# Time-step bound for monotone level-set growth

## Model and scales

The solid occupies $\phi<0$ and grows at constant speed $V>0$, so $\phi_t+V|\nabla\phi|=0$. On an unbounded square grid of spacing $g$ in $d$ dimensions, with nodes $\mathbf j$ and unit index steps $\mathbf e_k$, the explicit first-order Godunov update is

$$\phi_{\mathbf j}^{\rm new}=\phi_{\mathbf j}-\nu|\mathbf a|,\qquad a_k=\max(\phi_{\mathbf j}-\phi_{\mathbf j-\mathbf e_k},\ \phi_{\mathbf j}-\phi_{\mathbf j+\mathbf e_k},\ 0).$$

The dimensionless groups are $\nu=V\Delta t/g$, $d$, and $g$ divided by a feature size. Changing $V$ at fixed $\nu$ rescales time by the unit $g/V$.

## The bound

Monotone means that the new value is nondecreasing in every old value. Raising a neighbour cannot increase $|\mathbf a|$, so neighbours impose no condition. The update is continuous, with slope 1 in the central value where $\mathbf a$ stays zero. Elsewhere

$$\frac{\partial\phi_{\mathbf j}^{\rm new}}{\partial\phi_{\mathbf j}}=1-\nu s,\qquad s=\frac{\sum_k a_k}{|\mathbf a|}\le\sqrt d$$

by Cauchy–Schwarz. Equal $a_k$ attain the maximum, so the necessary and sufficient condition for arbitrary data is

$$\boxed{\Delta t\le\Delta t_{\max}=\frac{g}{V\sqrt d}}$$

## Orientation limits

For a planar $\phi$ with unit normal $\mathbf n$, $s=\sum_k|n_k|$, and the central slope changes sign at $\nu_*=1/s$.

- Small tilt $\theta\ge0$ from one axis toward another: $\nu_*=1/(\cos\theta+\sin\theta)=1-\theta+O(\theta^2)$.
- Small angle $\delta$ from the body diagonal: $s=\sqrt d\cos\delta$, so $\nu_*=[1+\delta^2/2+O(\delta^4)]/\sqrt d$.

## Small and large time steps

Put $\mu=\Delta t/\Delta t_{\max}$. Perturb the diagonal plane $\phi=g\sum_kj_k/\sqrt d$ by a small mode $\exp(i\kappa\sum_kj_k)$. Linearising gives the amplification per step:

$$G=1-\mu(1-e^{-i\kappa}),\qquad |G|^2=1-4\mu(1-\mu)\sin^2\frac\kappa2.$$

- For $\mu\ll1$, expanding the logarithm gives a damping rate that survives as $\Delta t\to0$:

$$-\frac{\ln|G|}{\Delta t}=\frac{2\sqrt d\,V}{g}\sin^2\frac\kappa2\,\left[1-\mu\cos\kappa+O(\mu^2)\right].$$

- At the crossover $\mu=1$, modes translate undamped.
- For $\mu>1$, the checkerboard $\kappa=\pi$ grows fastest, with $|G|=1+2(\mu-1)$. Monotonicity and linear stability of this plane fail together.

Linearising about the diagonal plane gives the amplification $|G|$, plotted against $\mu$ for the modes $\kappa=\pi$, $\pi/2$ and $\pi/4$. All three are damped for $0<\mu<1$ and cross $|G|=1$ together at the monotonicity bound $\mu=1$. Beyond it the checkerboard grows fastest: for $d=3$, the step $\Delta t=g/V$ means $\mu=\sqrt3$ and multiplies its amplitude by 2.46 per step.

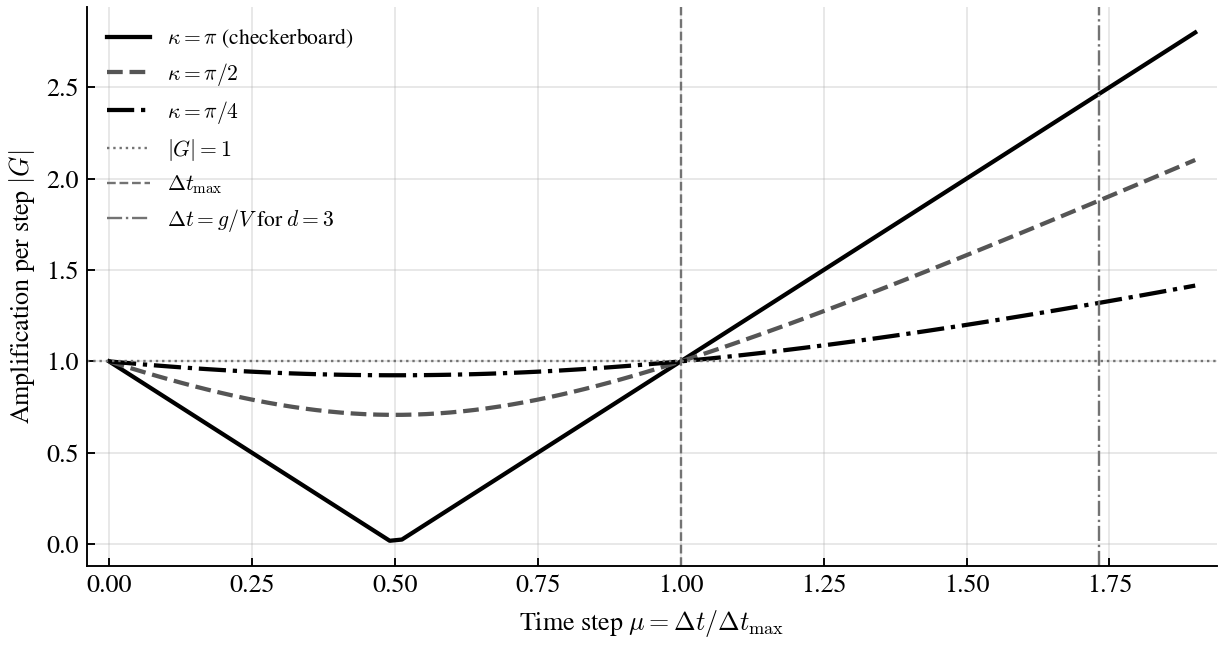

## Fine and coarse grids

Take $d=3$, a solid sphere $\phi=r-R$, and $\epsilon=g/R$. Consider a surface node on the body diagonal through the centre. Its inner neighbours lie at $r=R\sqrt{1-2\epsilon/\sqrt3+\epsilon^2}$. One step lowers $\phi$ there by $fV\Delta t$, with

$$f=\frac{\sqrt3}{\epsilon}\max\left(1-\sqrt{1-2\epsilon/\sqrt3+\epsilon^2},\ 0\right).$$

The continuum equation gives $f=1$.

- For $\epsilon\ll1$, $f=1-\epsilon/\sqrt3-\epsilon^2/3+O(\epsilon^3)$. The deficit is independent of $\Delta t$.
- For $\epsilon\ge2/\sqrt3$, no neighbour is lower, so $f=0$: the node stalls.

The vertical walls of a deep trench of width $w$ meet at $t_c=(w/2)/V$. With $\Delta t\le\Delta t_{\max}$, reaching this time takes at least $N=\lceil\sqrt d\,(w/2)/g\rceil$ steps, independent of $V$. For $g\ll w$, the number of node updates in a fixed volume scales as $g^{-(d+1)}$. For $g\ge\sqrt d\,w/2$, one step covers the fill.

## Polysilicon trench fill

Take $d=3$, $g=20$ nm and $V=0.2$ nm/s. The model trench has an assumed width of 400 nm, and the model sphere an assumed radius of 100 nm.

| Quantity | Value |
|---|---|
| Time unit $g/V$ | 100 s |
| Bound $\Delta t_{\max}$ | **57.7 s** |
| Bound for data constant along one axis ($s\le\sqrt2$) | 70.7 s |
| Checkerboard gain at $\Delta t=g/V$ | 2.46 |
| Closure time $t_c$ | 1000 s |
| Steps $N$ | 18 |
| Rate deficit $1-f$ | 12.9 % |
| Leading term $\epsilon/\sqrt3$ | 11.5 % |
| Stalling radius $\sqrt3\,g/2$ | 17.3 nm |